Effective stiffness of a fine periodic multilayer

Problem. A solid consists of isotropic elastic layers, bonded together and repeated periodically. Find the stiffness constants that relate its mean stress to its mean strain. Establish the symmetry and stability of this effective solid, and evaluate the constants for a model oxide coating.

1. Premises and conventions

P1. The layers are flat, laterally unbounded and normal to the axis x₃ = z. The sequence repeats with period d. Layer k of a period has thickness hₖ and thickness fraction fₖ = hₖ/d, so that Σ fₖ = 1.

P2. Each layer is homogeneous, isotropic and linearly elastic, with Lamé constants L and G, where G is the shear modulus. In each layer G > 0 and 3L + 2G > 0. Strains are small and are measured from a stress-free state at constant temperature.

P3. The layers are perfectly bonded: displacement and traction are continuous at each interface.

P4. The solid is in static equilibrium without body forces.

P5. The multilayer is fine in the sense that the load does not change from one period to the next. The displacement is then the sum of a uniform deformation and a periodic fluctuation,

uᵢ = eᵢⱼxⱼ + wᵢ.  (1)

Here eᵢⱼ is a constant symmetric tensor, and w is periodic over a rectangular cell of height d and arbitrary lateral dimensions.

The indices i and j run from 1 to 3 and are summed when repeated. The strain is εᵢⱼ = (∂uᵢ/∂xⱼ + ∂uⱼ/∂xᵢ)/2, the stress is σᵢⱼ, and tension is positive. Single indices follow the Voigt convention with engineering shear strains:

σ₁ = σ₁₁, σ₂ = σ₂₂, σ₃ = σ₃₃, σ₄ = σ₂₃, σ₅ = σ₁₃, σ₆ = σ₁₂,
ε₁ = ε₁₁, ε₂ = ε₂₂, ε₃ = ε₃₃, ε₄ = 2ε₂₃, ε₅ = 2ε₁₃, ε₆ = 2ε₁₂.

Angle brackets denote the average over the cell. For a quantity X that has the constant value Xₖ in layer k, this is the thickness average

⟨X⟩ = Σ fₖXₖ.  (2)

The derivatives of a continuous periodic function average to zero over its cell. The fluctuation w therefore adds nothing to the mean strain, and ⟨εₘ⟩ = eₘ for m = 1, …, 6, where eₘ is the Voigt form of eᵢⱼ. Write the mean stress as sₘ = ⟨σₘ⟩. The effective stiffness is defined as the matrix Cₘₙ for which

sₘ = Σₙ Cₘₙeₙ  (3)

holds for every mean strain. The task is to find the local fields for a given e and to average them.

2. The law of a single layer

Introduce the abbreviation M = L + 2G. It is positive by P2, because M = (3L + 2G)/3 + 4G/3. Hooke's law for an isotropic solid reads

σ₁ = Mε₁ + Lε₂ + Lε₃,  (4a)
σ₂ = Lε₁ + Mε₂ + Lε₃,  (4b)
σ₃ = Lε₁ + Lε₂ + Mε₃,  (4c)
σ₄ = Gε₄, σ₅ = Gε₅, σ₆ = Gε₆.  (4d)

Split the strain into the dilatation θ = ε₁ + ε₂ + ε₃ and the deviator ηᵢⱼ = εᵢⱼ − θδᵢⱼ/3, with δᵢⱼ the Kronecker symbol. The elastic energy W per unit volume is then given by

2W = σᵢⱼεᵢⱼ = (L + 2G/3)θ² + 2Gηᵢⱼηᵢⱼ.  (5)

Both coefficients are positive by P2, so W is positive for every nonzero strain.

3. Six components are uniform through the stack

The elastic constants do not depend on x₁ or x₂, so we seek a solution in which w is a function of z alone. Section 5 shows that this solution exists and that its stresses and strains are unique. Differentiating (1) gives

ε₁ = e₁, ε₂ = e₂, ε₆ = e₆,  (6)

ε₃ = e₃ + dw₃/dz, ε₄ = e₄ + dw₂/dz, ε₅ = e₅ + dw₁/dz.  (7)

By (6), the three in-plane strains have the same values in all layers.

By (4), the stresses are also functions of z alone. The equilibrium equations ∂σᵢⱼ/∂xⱼ = 0 of P4 reduce to

dσ₁₃/dz = 0, dσ₂₃/dz = 0, dσ₃₃/dz = 0.

These three stresses are therefore constant inside each layer. They are the components of the traction on a plane normal to z, so by P3 they do not jump at an interface. Each is thus constant through the whole stack and equal to its own mean:

σ₃ = s₃, σ₄ = s₄, σ₅ = s₅.  (8)

The uniform components are ε₁, ε₂, ε₆, σ₃, σ₄ and σ₅. Their partners σ₁, σ₂, σ₆, ε₃, ε₄ and ε₅ may differ from layer to layer.

This division fixes the order of the calculation. If U is uniform and X is a layer property, then ⟨XU⟩ = ⟨X⟩U by (2). A product such as Lε₃ in (4a) has two varying factors, and its average does not factorise in this way. We therefore rewrite Hooke's law with the uniform components on the right-hand side before averaging.

4. The varying components in terms of the uniform ones

Insert (6) and (8) into (4c) and divide by M:

ε₃ = s₃/M − (L/M)(e₁ + e₂).  (9)

Substitute this into (4a) and collect terms:

σ₁ = (M − L²/M)e₁ + (L − L²/M)e₂ + (L/M)s₃.

Since M − L = 2G and M + L = 2(L + G), the coefficient of e₁ is

Q = M − L²/M = (M − L)(M + L)/M = 4G(L + G)/(L + 2G).  (10)

The coefficient of e₂ is smaller than Q by M − L = 2G, so it equals Q − 2G. Equation (4b) follows from (4a) by exchanging the indices 1 and 2. Hence

σ₁ = Qe₁ + (Q − 2G)e₂ + (L/M)s₃,  (11a)
σ₂ = (Q − 2G)e₁ + Qe₂ + (L/M)s₃.  (11b)

In the shear relations (4d), the stress is the uniform member of the pairs 4 and 5, and the strain is the uniform member of the pair 6:

ε₄ = s₄/G, ε₅ = s₅/G, σ₆ = Ge₆.  (12)

Each term on the right of (9), (11) and (12) is now a layer property multiplied by a uniform component. It also follows that all stresses and strains are constant within each layer.

5. Averaging

Shear. The averages of (12) are

e₄ = ⟨1/G⟩s₄, e₅ = ⟨1/G⟩s₅, s₆ = ⟨G⟩e₆.

Solving the first two for the stresses and comparing with (3) gives

C₄₄ = C₅₅ = 1/⟨1/G⟩, C₆₆ = ⟨G⟩.  (13)

Normal stress across the layers. The average of (9) is

e₃ = ⟨1/M⟩s₃ − ⟨L/M⟩(e₁ + e₂).

Because ⟨1/M⟩ is positive, this can be solved for s₃:

s₃ = [⟨L/M⟩(e₁ + e₂) + e₃]/⟨1/M⟩.  (14)

Comparison with (3) gives

C₃₃ = 1/⟨1/M⟩, C₃₁ = C₃₂ = C₃₃⟨L/M⟩.  (15)

Normal stresses in the plane. The average of (11a) is

s₁ = ⟨Q⟩e₁ + (⟨Q⟩ − 2⟨G⟩)e₂ + ⟨L/M⟩s₃.

The definition (3) requires strains on the right-hand side, so s₃ is eliminated with (14):

s₁ = (⟨Q⟩ + C₃₃⟨L/M⟩²)e₁ + (⟨Q⟩ − 2⟨G⟩ + C₃₃⟨L/M⟩²)e₂ + C₃₃⟨L/M⟩e₃.

The coefficient of e₃ is C₁₃ = C₃₃⟨L/M⟩. It equals the C₃₁ of (15), which came from a different equation. With C₃₃⟨L/M⟩² = C₁₃²/C₃₃, the other two coefficients are

C₁₁ = ⟨Q⟩ + C₁₃²/C₃₃, C₁₂ = C₁₁ − 2⟨G⟩.  (16)

The same steps applied to (11b) give C₂₂ = C₁₁, C₂₁ = C₁₂ and C₂₃ = C₁₃. No averaged equation couples a shear to a normal component or to another shear, so the remaining entries of the matrix vanish.

Existence. For a given e, equations (13) and (14) fix s₃, s₄ and s₅. Equations (9) and (12) then fix ε₃, ε₄ and ε₅ in each layer, and their averages are e₃, e₄ and e₅ by construction. The derivatives of w in (7) therefore have zero mean. Integrating them along z yields a continuous, piecewise linear w that returns to its starting value after one period. Together with the uniform tractions (8), this field satisfies P3, P4 and P5.

Uniqueness. Suppose two solutions have the same e, and allow their fluctuations to depend on all three coordinates. Their difference has a periodic displacement Δw, a strain Δε and a stress Δσ that is in equilibrium. Apply the divergence theorem to each layer of the cell, with n the outward normal, and add the results:

∫ Δσᵢⱼ Δεᵢⱼ dV = Σ ∮ Δσᵢⱼ nⱼ Δwᵢ dS.

The two contributions from each interface cancel by P3. The contributions from opposite faces of the cell cancel by periodicity, since their normals are opposite. The volume integral is thus zero. By (5) its integrand is positive wherever Δε differs from zero, so Δε = 0 and Δσ = 0. The two solutions have the same strains and stresses.

6. Result

Under P1 to P5 the mean stresses and strains obey

s₁ = C₁₁e₁ + C₁₂e₂ + C₁₃e₃,
s₂ = C₁₂e₁ + C₁₁e₂ + C₁₃e₃,
s₃ = C₁₃e₁ + C₁₃e₂ + C₃₃e₃,
s₄ = C₄₄e₄, s₅ = C₄₄e₅, s₆ = C₆₆e₆,  (17)

with the constants

C₃₃ = 1/⟨1/(L + 2G)⟩,
C₄₄ = 1/⟨1/G⟩,
C₆₆ = ⟨G⟩,
C₁₃ = C₃₃⟨L/(L + 2G)⟩,
C₁₁ = ⟨4G(L + G)/(L + 2G)⟩ + C₁₃²/C₃₃,
C₁₂ = C₁₁ − 2C₆₆.  (18)

The geometry enters through the fractions fₖ in the averages. Changing the period at fixed fractions, or reordering the layers within a period, leaves the constants unchanged.

7. Energy, stability and symmetry

In each of the six products σₘεₘ one factor is uniform, by (6) and (8). Hence ⟨σₘεₘ⟩ = sₘeₘ for each m, and

2⟨W⟩ = Σₘ sₘeₘ.

The effective solid therefore stores the same energy as the stack it replaces.

To display this energy as a sum of squares, multiply (11a) by e₁, (11b) by e₂ and (9) by s₃, and add. The terms in (L/M)s₃(e₁ + e₂) cancel, leaving

σ₁ε₁ + σ₂ε₂ + σ₃ε₃ = (Q − G)(e₁ + e₂)² + G(e₁ − e₂)² + s₃²/M.

Define the layer property

Y = 2(Q − G) = 2G(3L + 2G)/(L + 2G),  (19)

which is positive by P2. Averaging and adding the three shear terms gives

2⟨W⟩ = ⟨Y⟩(e₁ + e₂)²/2 + s₃²/C₃₃ + C₆₆[(e₁ − e₂)² + e₆²] + C₄₄(e₄² + e₅²),  (20)

where s₃ = C₁₃(e₁ + e₂) + C₃₃e₃.

All coefficients in (20) are positive. If the energy is zero, then e₁, e₂, e₄, e₅, e₆ and s₃ vanish, and e₃ vanishes with them. The effective stiffness is thus positive definite, and the effective solid is stable.

Now rotate the axes about z through an angle φ. The tensor transformation law leaves e₁ + e₂ and e₃ unchanged, and it makes the replacements

e₁ − e₂ → (e₁ − e₂) cos 2φ + e₆ sin 2φ,
e₆ → e₆ cos 2φ − (e₁ − e₂) sin 2φ,
e₅ → e₅ cos φ + e₄ sin φ,
e₄ → e₄ cos φ − e₅ sin φ.

The sums (e₁ − e₂)² + e₆² and e₄² + e₅² are unchanged, so (20) has the same form for every φ. The effective solid is transversely isotropic about the layer normal, and the five constants C₁₁, C₁₃, C₃₃, C₄₄ and C₆₆ describe it.

8. Consequences

(a) Identical layers. If L and G are the same in all layers, the brackets can be dropped. Then (18) gives C₃₃ = M, C₁₃ = L and C₄₄ = C₆₆ = G. By (10), C₁₁ = Q + L²/M = M, and so C₁₂ = L. Hooke's law (4) is recovered.

(b) Comparison with arithmetic means. For a positive layer property X, the Cauchy–Schwarz inequality applied to √X and 1/√X gives ⟨X⟩⟨1/X⟩ ≥ 1. Equality holds when X is the same in all layers, and the inequality is strict otherwise. Taking X = G and X = M gives

C₄₄ ≤ C₆₆, C₃₃ ≤ ⟨M⟩.  (21)

For two layers, marked by one prime and two primes, put the difference of the shear constants over a common denominator and use f′ + f″ = 1:

C₆₆ − C₄₄ = f′f″(G′ − G″)²/(f′G″ + f″G′).  (22)

For C₁₁, equations (10) and (16) give C₁₁ = ⟨M⟩ − ⟨L²/M⟩ + C₁₃²/C₃₃. Expanding a square and using (15) gives ⟨(L − C₁₃)²/M⟩ = ⟨L²/M⟩ − C₁₃²/C₃₃. Therefore

C₁₁ = ⟨M⟩ − ⟨(L − C₁₃)²/M⟩ ≤ ⟨M⟩.  (23)

(c) Equal shear moduli. Let G be the same in all layers while L varies. Then C₄₄ = C₆₆ = G. The identities L/M = 1 − 2G/M and Q = 4G − 4G²/M average to

C₁₃ = C₃₃ − 2G, ⟨Q⟩ = 4G − 4G²/C₃₃.

Inserting these in (16) gives C₁₁ = 4G − 4G²/C₃₃ + (C₃₃ − 2G)²/C₃₃ = C₃₃, and hence C₁₂ = C₁₃. The effective solid is isotropic. If the shear moduli differ, then C₄₄ < C₆₆ by (b), and it is anisotropic.

(d) A coating strained in its plane. Take a laterally unbounded coating made of N whole periods. Let its substrate stay flat and impose e₁ = e₂ = e₀ and e₆ = 0, and let the upper face be free. The fields of Section 4 meet this boundary condition with s₃ = s₄ = s₅ = 0. The third line of (17) then gives

e₃ = −2(C₁₃/C₃₃)e₀.  (24)

Substitute this in the first line and use (16) and (19):

s₁ = s₂ = (C₁₁ + C₁₂ − 2C₁₃²/C₃₃)e₀ = 2(⟨Q⟩ − ⟨G⟩)e₀ = ⟨Y⟩e₀.  (25)

By (11) and (9), an individual layer has σ₁ = σ₂ = Ye₀ and ε₃ = −2(L/M)e₀. Thus Y is the biaxial modulus of a layer, and the biaxial modulus of the coating is its thickness average. The in-plane force per unit width of the coating is F = Nd s₁.

9. Numerical illustration

Consider a model of a SiO₂/Ta₂O₅ optical coating on a wafer. Layer A takes the place of the SiO₂ and layer B that of the Ta₂O₅. Both are assumed to satisfy P2, and their Young's moduli E and Poisson ratios ν are assumed round values, so the results belong to the model.

Layer A: thickness 180 nm, assumed E′ = 70 GPa, assumed ν′ = 0.2.
Layer B: thickness 120 nm, assumed E″ = 140 GPa, assumed ν″ = 0.3.

The period is d = 300 nm, and the fractions are f′ = 0.60 and f″ = 0.40.

Layer constants. The isotropic relations

G = E/[2(1 + ν)], L = Eν/[(1 + ν)(1 − 2ν)]

give L/M = ν/(1 − ν), Q = E/(1 − ν²) and Y = E/(1 − ν). The values are:

L: 19.44 GPa in A, 80.77 GPa in B
G: 29.17 GPa in A, 53.85 GPa in B
M: 77.78 GPa in A, 188.46 GPa in B
Q: 72.92 GPa in A, 153.85 GPa in B
Y: 87.50 GPa in A, 200.00 GPa in B
L/M: 0.2500 in A, 0.4286 in B

Averages. Equation (2) gives the five averages needed in (18):

⟨1/M⟩ = 0.009837 GPa⁻¹
⟨1/G⟩ = 0.02800 GPa⁻¹
⟨G⟩ = 39.04 GPa
⟨L/M⟩ = 0.3214
⟨Q⟩ = 105.29 GPa

Effective constants. Evaluating (18) in order,

C₃₃ = 101.7 GPa
C₄₄ = 35.7 GPa
C₆₆ = 39.0 GPa
C₁₃ = 32.7 GPa
C₁₁ = 105.3 GPa + 10.5 GPa = 115.8 GPa
C₁₂ = 37.7 GPa

The ratios C₁₁/C₃₃ = 1.14 and C₆₆/C₄₄ = 1.09 both exceed 1, so the model stack is anisotropic although each layer is isotropic. Equation (22) gives C₆₆ − C₄₄ = 3.3 GPa, in agreement with the list. The arithmetic mean ⟨M⟩ = 122.1 GPa lies above C₃₃ by 20.1 % and above C₁₁ by 5.4 %, consistent with (21) and (23).

The stack is isotropic only when it consists of A or B alone, and every mixture of the two has ⟨M⟩ > C₁₁ > C₃₃ and C₆₆ > C₄₄. The figure shows these four constants from (18) and the mean ⟨M⟩ against the fraction f″ of layer B, with the assumed values E′ = 70 GPa, ν′ = 0.2, E″ = 140 GPa and ν″ = 0.3 held fixed. The vertical line marks the model coating, f″ = 0.40.

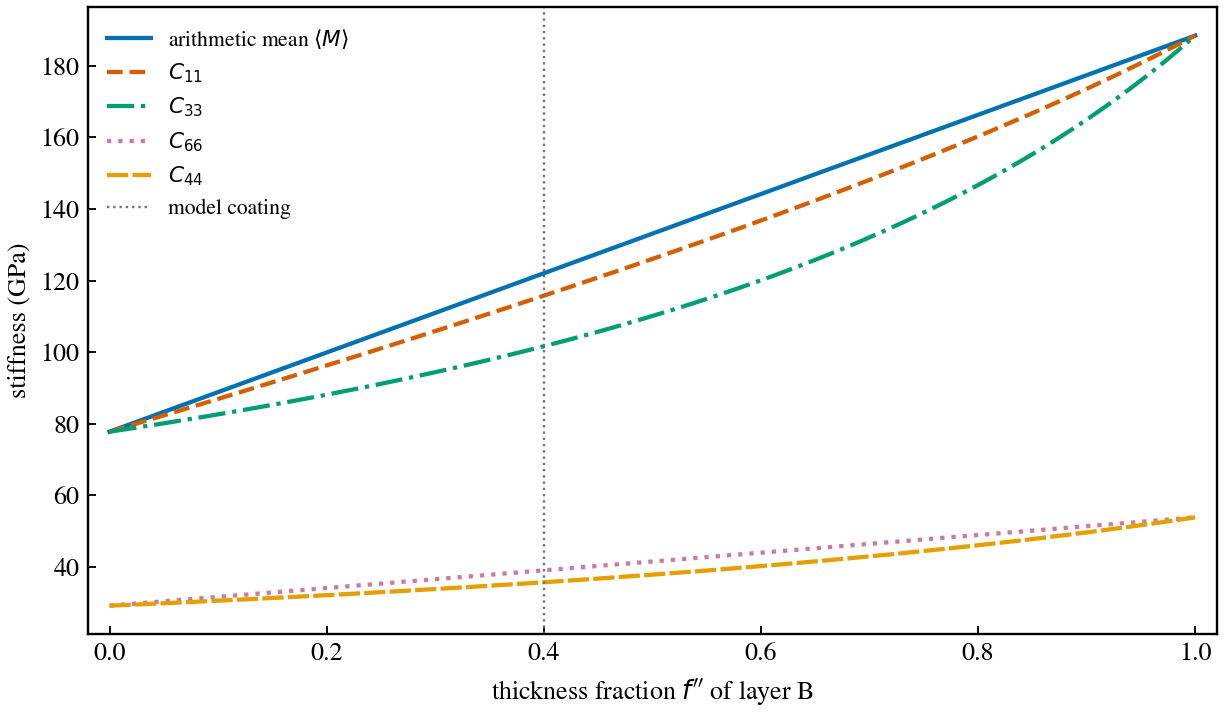

Response to an in-plane strain. Let the coating have N = 15 periods, a total thickness of 4500 nm, and let the flat wafer impose the compressive strain e₀ = −0.1 %. The biaxial modulus from the effective constants is

C₁₁ + C₁₂ − 2C₁₃²/C₃₃ = 132.5 GPa,

which equals the direct average ⟨Y⟩ = 132.5 GPa.

By (24) the coating thickens, with a mean normal strain e₃ = 0.0643 %. This is the thickness average of 0.0500 % in the A layers and 0.0857 % in the B layers. The in-plane stress is -87.5 MPa in the A layers and -200.0 MPa in the B layers. By (25) the mean in-plane stress is s₁ = -132.5 MPa, and the model coating carries a compressive force per unit width F = −596 N/m.